\textbf{Question.} I define the static write limit of a six-transistor SRAM cell as the word-line voltage above which the old state ceases to be an equilibrium. How long must the word-line pulse last if I drive the cell 10 mV above that limit, and how does this time grow as I approach the limit? Does a cell just beyond its static read limit likewise need time to flip?

\bigskip
\textbf{Answer.} Just beyond the limit, the node voltages creep through the place where the lost equilibrium used to be. The time spent in this bottleneck diverges as the inverse square root of the excess voltage, as the following chain of problems shows.

\bigskip
\textbf{Problem 1: the cell and the flipping criterion.} Take a noise-free model cell whose storage nodes $Q$ and $\bar Q$ have voltages $u$ and $v$, each with a capacitance $C$ to ground. With $[\xi]_+=\max(\xi,0)$, an n-channel transistor of gain $k$ and gate voltage $V_g$ carries the current
\begin{equation}
I=\frac{k}{2}\left([V_g-V_1-V_t]_+^2-[V_g-V_2-V_t]_+^2\right)
\end{equation}
from terminal 2 to terminal 1. For a p-channel transistor, reverse the signs of $V_g$, $V_1$, $V_2$ and $I$. The access and pull-up transistors have gain $k$, and the pull-down transistors have gain $2k$. The assumed parameters are a supply $V_{DD}=1$ V, a threshold $V_t=0.4$ V, $k=0.2$ mA/V$^2$ and $C=1$ fF; all numerical results belong to this model.

The cell starts at $u=V_{DD}$, $v=0$. The bit line of $Q$ is held at zero and that of $\bar Q$ at $V_{DD}$. The word line receives a rectangular pulse of height $V_W$, with $V_t<V_W\le V_{DD}$. The stored bit is the sign of $u-v$. Find the equations of motion and the condition for a successful write.

\medskip
\textit{Solution.} Put $V_0=V_{DD}-V_t$ and
\begin{equation}
s=\frac{V_{DD}-u}{V_0},\quad y=\frac{v}{V_0},\quad w=\frac{V_W-V_t}{V_0},\quad \theta=\frac{V_t}{V_0},\quad \tau=\frac{C}{kV_0}.
\end{equation}
A dot denotes the derivative with respect to $t/\tau$. For $u\ge v$, Kirchhoff's current law at the two nodes gives
\begin{equation}\label{full}
\begin{aligned}
\dot s=f&=\tfrac12\left(w^2-[w+s-1-\theta]_+^2\right)-\tfrac12\left([1-y]_+^2-[1-s-y]_+^2\right)+[y-\theta]_+^2,\\
\dot y=g&=\tfrac12[w-y]_+^2-\left([1-s]_+^2-[1-s-y]_+^2\right)+\tfrac12[s-\theta]_+^2.
\end{aligned}
\end{equation}
The three terms of $f$ come from the access, pull-up and pull-down transistors of $Q$. Those of $g$ come from the access, pull-down and pull-up transistors of $\bar Q$.

After the pulse the access transistors are off, and the circuit is symmetric under exchange of $u$ and $v$. The diagonal $u=v$ is then an invariant line, which no other trajectory can cross because solutions are unique. The bit therefore keeps the value it has when the pulse ends. The critical pulse width $T$ is the time at which the solution of \eqref{full} starting from $s=y=0$ first reaches the diagonal,
\begin{equation}\label{diag}
s+y=1+\theta .
\end{equation}

\bigskip
\textbf{Problem 2: the static write limit.} Follow the equilibrium that holds the old bit as $w$ rises from zero, and find where it ends.

\medskip
\textit{Solution.} In the region $s<\theta$, $y<\theta$, $y<w$, $s+y<1$, $s+w<1+\theta$, equations \eqref{full} become
\begin{equation}\label{quad}
f=\tfrac12w^2-(1-y)s+\tfrac12s^2,\qquad g=\tfrac12(w-y)^2-2(1-s)y+y^2 .
\end{equation}
With $p=1-s-y$ and $q=w-y+2p$, their Jacobian with respect to $(s,y)$ is
\begin{equation}
J=\begin{pmatrix}-p&s\\2y&-q\end{pmatrix}.
\end{equation}
Label the equilibria by $\kappa=w/y$ and write $m=p/y$. The condition $g=0$ fixes $m$, and $f=0$ reads $w^2+p^2=(1-y)^2$. Hence
\begin{equation}
m=\frac{(\kappa-1)^2-2}{4},\quad y=\frac{1}{1+\sqrt{m^2+\kappa^2}},\quad w=\kappa y,\quad s=1-(1+m)y .
\end{equation}
The undisturbed state corresponds to $\kappa\to\infty$. Since the trace of $J$ is negative, the equilibrium is stable as long as $\det J=pq-2sy$ is positive. As $\kappa$ decreases, the determinant reaches zero at $\kappa=3.53$, where $w$ has its maximum along the branch:
\begin{equation}
s_c=0.553,\qquad y_c=0.213,\qquad w_c=0.751.
\end{equation}
This point, the fold, satisfies the five inequalities. The static write limit is $V_c=V_t+V_0w_c=0.851$ V. At the fold $u=0.668$ V exceeds $v=0.128$ V, so the cell still holds the old bit there.

\bigskip
\textbf{Problem 3: the slow mode.} Reduce the motion near the fold to one equation for small $\varepsilon=w-w_c$.

\medskip
\textit{Solution.} In this solution $s$, $y$, $w$, $p$ and $q$ in coefficients take their values at the fold. There $pq=2sy$, so $J$ has the eigenvalues $0$ and $-(p+q)=-1.24$. Its right and left null vectors, normalised to $\ell\cdot r=1$, are
\begin{equation}
r=(1,\rho),\quad \rho=\frac{p}{s},\qquad \ell=\frac{(q,s)}{p+q}.
\end{equation}
Write the displacement from the fold as $xr+\eta$, with $\eta$ along the other eigenvector, so that $\ell\cdot\eta=0$. The right-hand sides \eqref{quad} are smooth, the zero eigenvalue is simple and the other one is negative, so the centre manifold theorem applies. After a transient that decays at the rate $p+q$, the component $\eta$ follows $x$ and is of order $\varepsilon$ and $x^2$. Expanding \eqref{quad} gives
\begin{equation}
\begin{pmatrix}f\\g\end{pmatrix}=J\eta+\varepsilon\begin{pmatrix}w\\w-y\end{pmatrix}+x^2\begin{pmatrix}\frac12+\rho\\2\rho+\frac32\rho^2\end{pmatrix}+O(x^3,\varepsilon x,\varepsilon^2).
\end{equation}
Multiplication by $\ell$ removes $J\eta$ and leaves
\begin{equation}\label{slow}
\dot x=\mu+ax^2+O(x^3,\varepsilon x,\varepsilon^2),\qquad \mu=\beta\varepsilon,
\end{equation}
with
\begin{equation}
\begin{aligned}
\beta&=\frac{qw+s(w-y)}{p+q}=0.850,\\
a&=\frac{q\left(\frac12+\rho\right)+s\left(2\rho+\frac32\rho^2\right)}{p+q}=1.25.
\end{aligned}
\end{equation}
Both coefficients are positive. For $\mu<0$ there are, to leading order, a stable state at $x=-\sqrt{-\mu/a}$, with slow eigenvalue $-2\sqrt{-a\mu}$, and a saddle at $x=+\sqrt{-\mu/a}$. They merge at $\mu=0$. For $\mu>0$ both are gone, and $x$ advances with a speed that drops to $\mu$ in the bottleneck.

\bigskip
\textbf{Problem 4: the pulse width.} Find $T$ as $\mu\to0^+$. Take two premises about the path at $\mu=0$: the trajectory from the stored state runs into the fold from $x<0$, and the trajectory leaving the fold towards $x>0$ crosses the diagonal without meeting another equilibrium.

\medskip
\textit{Solution.} Choose a small fixed interval $-L<x<L$. By the premises, the times needed to reach it and to go from its end to the diagonal stay bounded as $\mu\to0^+$. Because the fold lies on the old side of the diagonal, the pulse has to carry the cell through the whole interval.

Put $D=\mu+ax^2$. The first two terms of \eqref{slow} give the passage time, in units of $\tau$,
\begin{equation}\label{pass}
\int_{-L}^{L}\frac{dx}{D}=\frac{2}{\sqrt{a\mu}}\arctan\left(L\sqrt{\frac{a}{\mu}}\right)=\frac{\pi}{\sqrt{a\mu}}-\frac{2}{aL}+O(\mu).
\end{equation}
The divergent term is independent of $L$. Setting $L=\sqrt{\mu/a}$ in the arctangent shows that half of this term is spent within $|x|<\sqrt{\mu/a}$, which defines the half-width of the bottleneck.

The remaining terms of \eqref{slow} consist of a part $c_1x^3+c_2\varepsilon x$ of order $D^{3/2}$, with constants $c_1$ and $c_2$, and a remainder of order $D^2$. Therefore
\begin{equation}
\frac{1}{\dot x}=\frac1D-\frac{c_1x^3+c_2\varepsilon x}{D^2}+O(1).
\end{equation}
The middle term is odd in $x$ and integrates to zero, and the last contributes a bounded time. With $\Delta V=V_W-V_c=V_0\varepsilon$, the result is
\begin{equation}\label{law}
\boxed{\,T=\frac{\pi\tau}{\sqrt{a\mu}}+O(\tau)=\frac{\pi C}{k\sqrt{a\beta V_0\,\Delta V}}+O(\tau)\,}
\end{equation}
where $O(\tau)$ stays bounded as $\Delta V\to0^+$. Dividing the excess voltage by four doubles the leading term.

\bigskip
\textbf{Problem 5: reading with a negative margin.} Now hold both bit lines at $V_{DD}$ and allow mismatched transistors. Suppose that the stored state is lost at a fold of the form \eqref{slow}, with its own $a>0$ and with $\mu=-\gamma M$. Here $M$ is the signed static read margin and $\gamma>0$ is a constant. Keep the premises of Problem 4, with the diagonal replaced by the boundary between the two basins of attraction at zero word-line voltage. Does a cell with $M<0$ survive a read pulse of width $t_p$ that starts from the settled state?

\medskip
\textit{Solution.} The derivation of \eqref{law} used the form \eqref{slow} and the premises about the path, so it carries over:
\begin{equation}
T_{\mathrm{read}}=\frac{\pi\tau}{\sqrt{a\gamma|M|}}+O(\tau).
\end{equation}
The bit survives if $t_p<T_{\mathrm{read}}$. Since $T_{\mathrm{read}}$ diverges as $M\to0^-$, each finite pulse width has a range of negative margins for which the cell keeps its bit. To leading order in $\tau/t_p$, that range is
\begin{equation}
|M|<\frac{\pi^2\tau^2}{a\gamma\,t_p^2}.
\end{equation}

\bigskip
\textbf{Problem 6: writing 10 mV above the limit.} Evaluate the leading term of \eqref{law} for the model cell at $\Delta V=10$ mV, and compare it with a direct integration of \eqref{full}. Does a pulse of 150 ps write the cell?

\medskip
\textit{Solution.} The word line stands at $V_W=0.861$ V. The model has $V_0=0.60$ V and $\tau=8.33$ ps, so
\begin{equation}
\varepsilon=0.0167,\qquad \mu=0.0142,\qquad \sqrt{a\mu}=0.133.
\end{equation}
In terms of the voltage of $Q$, the bottleneck has the half-width $V_0\sqrt{\mu/a}=64$ mV. The leading term of the pulse width is
\begin{equation}
\frac{\pi\tau}{\sqrt{a\mu}}=23.6\,\tau=197\ \mathrm{ps}.
\end{equation}

For the direct integration, use $z=s+y$ as the independent variable, which is allowed while $f+g>0$:
\begin{equation}
\frac{dy}{dz}=\frac{g}{f+g},\qquad \frac{dt}{dz}=\frac{\tau}{f+g}.
\end{equation}
Start at $z=y=t=0$ and stop at the diagonal \eqref{diag}, $z=1+\theta$. The implicit midpoint rule with 24 equal steps gives $T=182$ ps. The leading term exceeds this value by 8.0\%.

The pulse of 150 ps is shorter than $T$. It ends while $u>v$, so the model cell keeps its old bit although its word line was 10 mV above the static write limit. A successful write at this voltage needs a pulse longer than about 0.18 ns.

The critical pulse width rises steeply as the word line approaches the static write limit, following the leading term of \eqref{law}, which is plotted against $\Delta V$ for the model cell with $\tau=8.33$ ps and $V_0=0.60$ V. The point from the direct integration at $\Delta V=10$ mV lies a little below this curve but above the horizontal line of the 150 ps pulse. Because the curve diverges as $\Delta V^{-1/2}$, a pulse of any fixed width fails to write the cell sufficiently close to the limit.

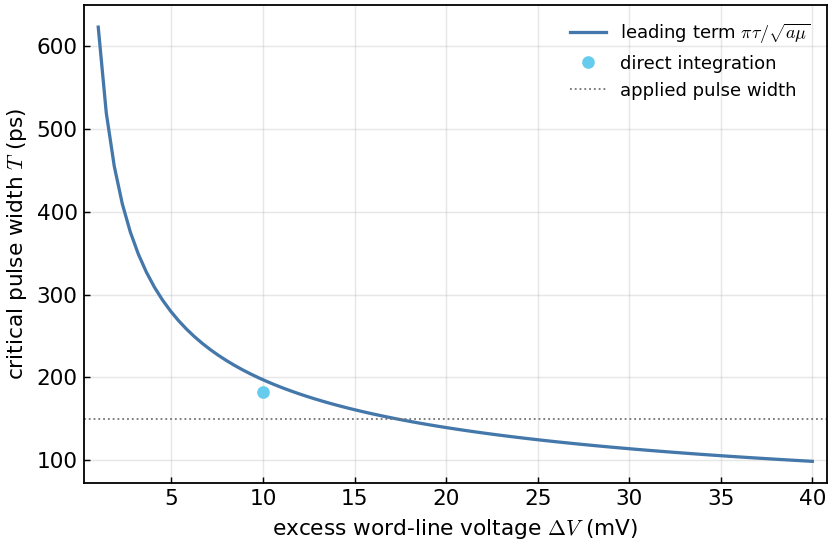

